Dear colleague,

The densities of an electron–hole liquid and of the exciton vapour in equilibrium with it, recorded against temperature, determine the binding energy of a pair in the liquid, the density of the liquid, its heat capacity and its stiffness. They do so with very different precision. I shall derive the two branches of the coexistence curve at low temperature, invert a set of readings, and follow the errors from the table to each parameter.

## The model

The liquid is uniform and neutral, with $n$ pairs per unit volume. Its energy per pair at zero temperature, $E(n)$, is measured from the band gap and has a minimum at $n_0$. I write $E''$ for the second derivative there and define the stiffness $K=n_0^2E''$, an energy.

Electrons and holes ($i=e,h$) each fill $\nu_i$ equivalent parabolic valleys, with two spin states per valley and a density-of-states mass $m_i$. I take the masses to be independent of density and temperature, and the thermal part of the free energy to be that of two ideal Fermi gases with Fermi energies $E_{Fi}=\hbar^2(3\pi^2n/\nu_i)^{2/3}/2m_i$. For $kT\ll E_{Fi}$, with $k$ Boltzmann's constant, the Sommerfeld expansion gives the thermal free energy per carrier as

$$-\frac{\pi^2(kT)^2}{4E_{Fi}}+\frac{\pi^4(kT)^4}{80E_{Fi}^3}+\dots\tag{1}$$

Keeping the first term for both carriers, we have the free energy per pair $f=E(n)-\tfrac12\gamma T^2$, where

$$\gamma=\frac{\pi^2k^2}{2}\left(\frac1{E_{Fe}}+\frac1{E_{Fh}}\right)=\frac{\pi^2k^2m_\Sigma}{\hbar^2(3\pi^2n)^{2/3}}\tag{2}$$

and $m_\Sigma=\nu_e^{2/3}m_e+\nu_h^{2/3}m_h$. The entropy and the heat capacity per pair are both $\gamma T$. The pressure is $p=n^2\,\partial f/\partial n$, and the chemical potential of a pair is $\mu=f+p/n$.

The vapour is an ideal Boltzmann gas of excitons, of density $n_x$ and translational mass $M$, with a single internal level of energy $E_x$ and degeneracy $g$. Its chemical potential is

$$\mu_x=E_x+kT\ln\left[\frac{n_x}{g}\left(\frac{2\pi\hbar^2}{MkT}\right)^{3/2}\right].$$

I assume that the interface is flat and that pairs live long enough for both phases to reach equilibrium at the lattice temperature. The phases then share $T$, $p$ and $\mu$. In the equations for the liquid I set the common pressure to zero, and I shall calculate the resulting error once the parameters are known.

## The two branches

Put $\delta=n/n_0-1$ and $\gamma_0=\gamma(n_0)$. Since $\gamma\propto n^{-2/3}$, we have $\gamma=\gamma_0(1-\tfrac23\delta+\dots)$, and for $|\delta|\ll1$

$$f=E(n_0)-\tfrac12\gamma_0T^2+\tfrac12K\delta^2+\tfrac13\gamma_0T^2\delta+\dots\tag{3}$$

Zero pressure means $\partial f/\partial\delta=0$, so $\delta=-\tfrac13\gamma_0T^2/K$. The terms omitted from (3), of orders $\delta^3$ and $T^2\delta^2$, are then of order $T^6$. The liquid branch is

$$n_L(T)=n_0-\frac{\gamma_0T^2}{3n_0E''}=n_0-bT^2,\qquad b=\frac13\,\frac{n_0\gamma_0}{K}.\tag{4}$$

The liquid expands on warming because its entropy per pair grows as its density falls.

At zero pressure $\mu=f$. The last two terms written in (3) add up to $-\tfrac12(\gamma_0T^2/3)^2/K$, so through order $T^2$ the chemical potential is $E(n_0)-\tfrac12\gamma_0T^2$. Equating this to $\mu_x$ gives the vapour branch,

$$n_x(T)=g\left(\frac{MkT}{2\pi\hbar^2}\right)^{3/2}e^{-\varphi(T)/kT},\qquad\varphi(T)=\varphi_0+\tfrac12\gamma_0T^2.\tag{5}$$

Here $\varphi_0=E_x-E(n_0)$ is the energy needed at zero temperature to turn one pair of the liquid into an exciton at rest.

## The readings and the unknowns

The following readings are made for the exercise and rounded as data are. They stand for droplets in germanium, but no measured property of germanium enters, and what we infer belongs to the model.

| $T$ (K) | $n_L$ (cm⁻³) | $n_x$ (cm⁻³) |
|---|---|---|
| 1.5 | 2.38 × 10¹⁷ | 9.76 × 10⁹ |
| 2.0 | 2.31 × 10¹⁷ | 4.41 × 10¹¹ |
| 2.5 | 2.31 × 10¹⁷ | 4.82 × 10¹² |
| 3.0 | 2.27 × 10¹⁷ | 2.36 × 10¹³ |
| 3.5 | 2.17 × 10¹⁷ | 7.20 × 10¹³ |
| 4.0 | 2.14 × 10¹⁷ | 1.77 × 10¹⁴ |
| 4.5 | 2.04 × 10¹⁷ | 3.56 × 10¹⁴ |
| 5.0 | 1.99 × 10¹⁷ | 5.92 × 10¹⁴ |

Each liquid density has a standard error $\sigma_n$ of 2 × 10¹⁵ cm⁻³, and each vapour density a relative standard error $\sigma_y$ of 2 %. All these errors are independent. For now the temperatures are taken as correct.

Equations (4) and (5) show what can be asked of the table. The degeneracy and the exciton mass enter through the single number $A=g(M/m_0)^{3/2}$, with $m_0$ the free-electron mass, and cannot be separated. The carrier masses enter through $m_\Sigma$ and cannot be separated either. The liquid column gives $n_0$ and the ratio $\gamma_0/K$, so the stiffness has to wait for a value of $\gamma_0$ from the vapour. There are five unknowns: $\varphi_0$, $\gamma_0$, $A$, $n_0$ and $K$.

Both branches can be written as linear models. The liquid density is linear in $T^2$. For the vapour, define

$$y=\ln\left[n_x\left(\frac{2\pi\hbar^2}{m_0kT}\right)^{3/2}\right]=\ln A-\frac{\varphi_0}{kT}-\frac{\gamma_0T}{2k}.\tag{6}$$

To first order, the standard error of $y$ is the relative error $\sigma_y$ of $n_x$.

Let $d$ be the column of eight data, $c$ the column of unknown coefficients, and $X$ the matrix whose columns hold the fitting functions at the eight temperatures. Minimising $\chi^2=|d-Xc|^2/\sigma^2$, where $\sigma$ is the common standard error, gives $c=Gd$ with $G=(X^{\mathsf T}X)^{-1}X^{\mathsf T}$. Any error $\Delta d$ passes through the same linear map. Independent errors have the covariance $\sigma^2$ times the unit matrix, so

$$\Delta c=G\,\Delta d,\qquad\operatorname{cov}(c)=\sigma^2GG^{\mathsf T}=\sigma^2(X^{\mathsf T}X)^{-1}.\tag{7}$$

The first relation will carry the systematic errors and the second the random ones.

## What the vapour gives

The fitting functions in (6) are $1$, $u=1/T$ and $T$. With bars for averages over the eight points, define $S_{uT}=\sum_j(u_j-\bar u)(T_j-\bar T)$, and likewise $S_{uu}$ and $S_{TT}$. Subtracting the averages from $u$ and $T$ decouples the constant and leaves a two-by-two matrix with determinant $S_{uu}S_{TT}(1-r^2)$, where $r=S_{uT}/\sqrt{S_{uu}S_{TT}}$. Inverting it gives the standard errors

$$\sigma_\varphi=\frac{k\sigma_y}{\sqrt{S_{uu}(1-r^2)}},\qquad\sigma_\gamma=\frac{2k\sigma_y}{\sqrt{S_{TT}(1-r^2)}},\tag{8}$$

and the correlation coefficient of the two estimates is $-r$. These quantities depend on the temperatures and on $\sigma_y$, so you can calculate them before measuring. For our temperatures $r$ is −0.942, and each error is 3.0 times what it would be if the other parameter were known.

The fit gives $\varphi_0$ = 1.804 ± 0.012 meV, $\gamma_0$ = 0.0265 ± 0.0032 meV/K² and $A$ = 3.16 ± 0.34. The value of $\chi^2$ is 6.0 for five degrees of freedom.

The binding energy is thus known to 0.68 %, and the heat-capacity coefficient to 12 %. By (8), the ratio of the second relative error to the first is $(2\varphi_0/\gamma_0)\sqrt{S_{uu}/S_{TT}}$, or 18: the term $\gamma_0T/2k$ varies that many times less over the table than $\varphi_0/kT$. To see why the estimates are correlated, differentiate (6) with respect to $u$:

$$-k\frac{dy}{du}=\varphi_0-\tfrac12\gamma_0T^2,\qquad\frac{d^2y}{du^2}=-\frac{\gamma_0T^3}{k}.$$

At any one temperature, changes of $A$ and $\varphi_0$ can cancel the effect of a change of $\gamma_0$ on both the height and the slope of the plot of $y$ against $u$. The information on $\gamma_0$ lies in the curvature.

Notice also the sign in the slope. Although $\varphi(T)$ rises with temperature, the apparent activation energy falls. If you fit a straight line, the omitted term $-\gamma_0T/2k$ contributes $-(\gamma_0/2k)S_{uT}/S_{uu}$ to its slope, and you obtain

$$\varphi_{\rm line}=\varphi_0+\frac{\gamma_0}{2}\frac{S_{uT}}{S_{uu}}.$$

Since $S_{uT}$ is negative, this lies below $\varphi_0$. Our table gives 1.708 meV, too low by 7.9 times $\sigma_\varphi$. The straight line also has $\chi^2$ = 76 for six degrees of freedom, so the readings themselves reject it.

The plot below shows what remains of $y$ when the best straight line $y_{\rm line}$ is subtracted, for the readings and for the fit of (6) with $\gamma_0$ = 0.0265 meV/K². The readings follow an arch, above the line in the middle of the range and below it at both ends. This arch is all that the vapour tells us about $\gamma_0$, and it departs from the line by only a few times the standard error $\sigma_y$ of 2 %.

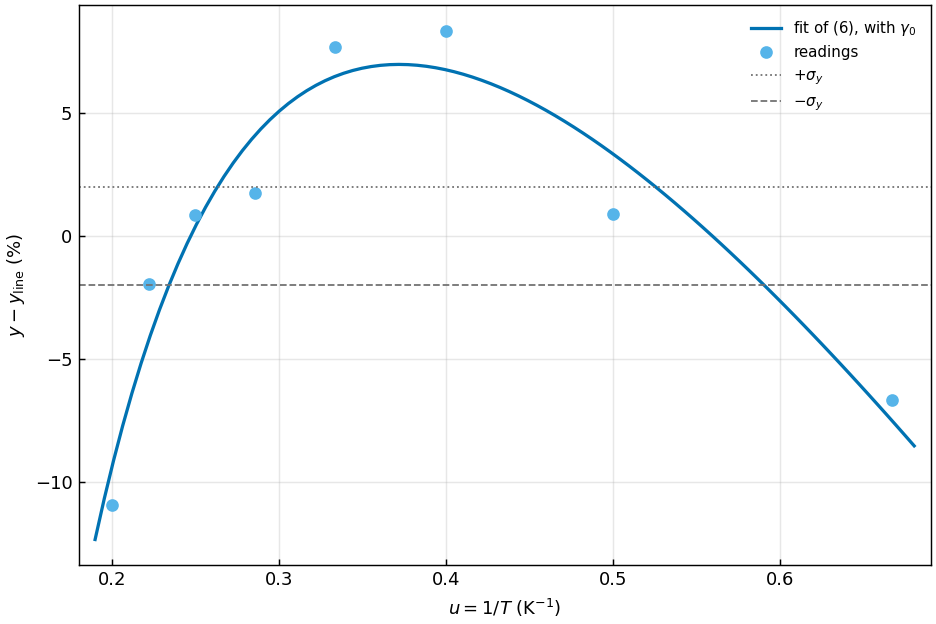

## What the liquid adds

Write $s=T^2$ and define $S_{ss}$ as above. The fitted line passes through the point of averages, so $n_0=\bar n_L+b\bar s$, and the errors of $\bar n_L$ and $b$ are uncorrelated. It follows that

$$\sigma_b^2=\frac{\sigma_n^2}{S_{ss}},\qquad\sigma_{n_0}^2=\frac{\sigma_n^2}{8}+\bar s^2\sigma_b^2,\qquad\operatorname{cov}(n_0,b)=\bar s\,\sigma_b^2.$$

The fit gives $n_0$ = 2.40 × 10¹⁷ cm⁻³, and $b$ = 1.71 × 10¹⁵ cm⁻³ K⁻² with a relative error of 5.5 %. Here $\chi^2$ is 6.5 for six degrees of freedom.

Equations (4) and (2) now yield the stiffness and the mass sum:

$$K=\frac{n_0\gamma_0}{3b},\qquad m_\Sigma=\frac{\gamma_0\hbar^2(3\pi^2n_0)^{2/3}}{\pi^2k^2}.$$

To first order in the errors, $\Delta K/K=\Delta\gamma_0/\gamma_0+\Delta n_0/n_0-\Delta b/b$. We square and average, remembering that $\gamma_0$ comes from the other column and is independent of $n_0$ and $b$:

$$\frac{\sigma_K^2}{K^2}=\frac{\sigma_\gamma^2}{\gamma_0^2}+\frac{\sigma_{n_0}^2}{n_0^2}+\frac{\sigma_b^2}{b^2}-\frac{2\operatorname{cov}(n_0,b)}{n_0b}.\tag{9}$$

In the same way the relative variance of $m_\Sigma$ is $\sigma_\gamma^2/\gamma_0^2+\tfrac49\sigma_{n_0}^2/n_0^2$. The results, with their random errors, are these.

| Parameter | Value | Relative standard error (%) |
|---|---|---|
| $\varphi_0$ | 1.80 meV | 0.68 |
| $n_0$ | 2.40 × 10¹⁷ cm⁻³ | 0.55 |
| $\gamma_0$ | 0.0265 meV/K² | 12 |
| $K$ | 1.24 meV | 13 |
| $A$ | 3.16 | 11 |
| $m_\Sigma/m_0$ | 1.02 | 12 |

The first term of (9) supplies 85 % of the variance of $K$. As long as (4) is imposed, the precision of the stiffness of the liquid is therefore set mainly by the measurement of the vapour.

## Errors that repetition does not remove

**Scale factors.** A common factor in all vapour densities adds a constant to $y$. It changes $A$ and leaves $\varphi_0$ and $\gamma_0$ untouched. A common factor in all liquid densities multiplies $n_0$ and $b$ alike, so it cancels from $K$ and enters $m_\Sigma$ with the power 2/3. If every true temperature is $1+\lambda$ times its reading, substitution in (4) and (6) shows that the fit returns $\varphi_0/(1+\lambda)$, $(1+\lambda)\gamma_0$ and $(1+\lambda)^2b$, and hence $K/(1+\lambda)$. None of these errors alters the form of either law, so the residuals cannot reveal them.

**Thermometer offset.** Let every true temperature exceed its reading by $\theta$. To first order, $y$ then changes by $\theta\,d\ln n_x/dT$:

$$\Delta y=\theta\left(\frac{3}{2T}+\frac{\varphi_0}{kT^2}-\frac{\gamma_0}{2k}\right).$$

For an assumed offset of 0.01 K, the first relation in (7) gives shifts of −0.023 meV in $\varphi_0$ and −0.0018 meV/K² in $\gamma_0$. The part of $\Delta y$ that the fit cannot absorb has a sum of squares of 0.032 times $\sigma_y^2$, so this error also hides within the scatter. To keep the shift of $\varphi_0$ below $\sigma_\varphi$, you need the offset below 0.0052 K.

**Droplet size.** In a droplet of radius $R$ and surface tension $\alpha$, the pressure exceeds that of the vapour by the Laplace pressure $2\alpha/R$. At fixed temperature $d\mu=dp/n$, so to lowest order $\mu$ rises by $2\alpha/n_0R$. If the radius is the same at all temperatures, the fit returns $\varphi_0$ lowered by this amount. For an assumed $\alpha$ of 2 × 10⁻⁷ J/m², the shift stays below $\sigma_\varphi$ for radii above 850 nm.

**Vapour pressure.** The pressure that I set to zero is $n_xkT$, largest at the highest temperature. It raises $\mu$ by $p/n_L$ and hence $y$ by $n_x/n_L$, which is 0.0030 there. Since $dp/dn=K$ at $n_0$, it also raises the liquid density, to lowest order by $p/K$, or 2.1 × 10¹⁴ cm⁻³. Each shift is less than a fifth of the standard error of a single reading.

## The next order in temperature

At the highest temperature, $kT(1/E_{Fe}+1/E_{Fh})=2\gamma_0T/\pi^2k$ is 0.31, and the fractional fall of the density, $bT^2/n_0$, is 0.18. These are the two expansion parameters, and the terms of next order in them pass through the fit like any other error.

Two terms of order $T^4$ enter the chemical potential. One is the expansion term $-\tfrac12(\gamma_0T^2/3)^2/K$ found from (3). The other is the second term of (1), summed over both carriers at $n_0$. Let $v=E_{Fh}/(E_{Fe}+E_{Fh})$ be the electrons' share of $\gamma_0$, so that $1/E_{Fe}=2v\gamma_0/\pi^2k^2$, with $1-v$ in place of $v$ for the holes. Then $\varphi(T)$ gains a term $qT^4$, where

$$q=\frac12\,\frac{(\gamma_0/3)^2}{K}-\frac{w\gamma_0^3}{10\pi^2k^2},\qquad w=v^3+(1-v)^3.$$

The fit does not supply $v$, but $w=1-3v(1-v)$ lies between 1/4 and 1. With the fitted $\gamma_0$ and $K$, which suffice to first order in the correction, $q$ lies between 6.1 × 10⁻⁶ and 2.5 × 10⁻⁵ meV/K⁴.

This term adds $-qT^3/k$ to $y$. By (7), the fit then overestimates $\varphi_0$ by at most 0.0052 meV, and $\gamma_0$ by between 2.7 and 11 %. The upper figure is 0.94 times $\sigma_\gamma$. The same relative excess passes from $\gamma_0$ into $K$ and $m_\Sigma$. Repeating the readings at the same temperatures reduces $\sigma_\gamma$ and leaves this shift unchanged.

On the liquid branch, the next order of the condition $\partial f/\partial\delta=0$ contains the third derivative of $E(n)$ multiplied by $\delta^2$. The coefficient of $T^4$ in $n_L$ is thus a new unknown, and I refit with the three functions $1$, $T^2$ and $T^4$. The new coefficient comes out at 0.53 of its own standard error, so the readings do not detect it. Leaving it free nevertheless multiplies $\sigma_b$ by 4.3. With the same $\gamma_0$ as before, the stiffness becomes 1.1 meV, and (9), with the new covariances, gives it an error of 23 %. This is the random error to quote for $K$ if you have no independent knowledge of the third derivative.

## What to measure next

The estimates of $\ln A$ and $\gamma_0$ have a correlation coefficient $\rho$ of 0.986, so a separate determination of $A$, including the calibration of the vapour density, constrains $\gamma_0$. Suppose it fixes $\ln A$ with an independent standard error $\eta$. This extra datum adds $1/\eta^2$ to the diagonal element of the inverse covariance matrix that belongs to $\ln A$. The Sherman–Morrison formula for the inverse then gives

$$\sigma_\gamma'^{\,2}=\sigma_\gamma^2\left(1-\frac{\rho^2\sigma_A^2}{\sigma_A^2+\eta^2}\right),$$

where $\sigma_A$ is the present standard error of $\ln A$. For an assumed $\eta$ of 5 %, the random error of $\gamma_0$ falls from 12 to 5.3 %. Passing the term $-qT^3/k$ through the enlarged fit shows that the largest fourth-order shift falls as well, from 11 to 5.5 %. Repeating the table reduces the first of these errors and leaves the second, whereas an independent determination of $A$, from $g$ and $M$ together with the calibration of the vapour density, reduces both.

With best regards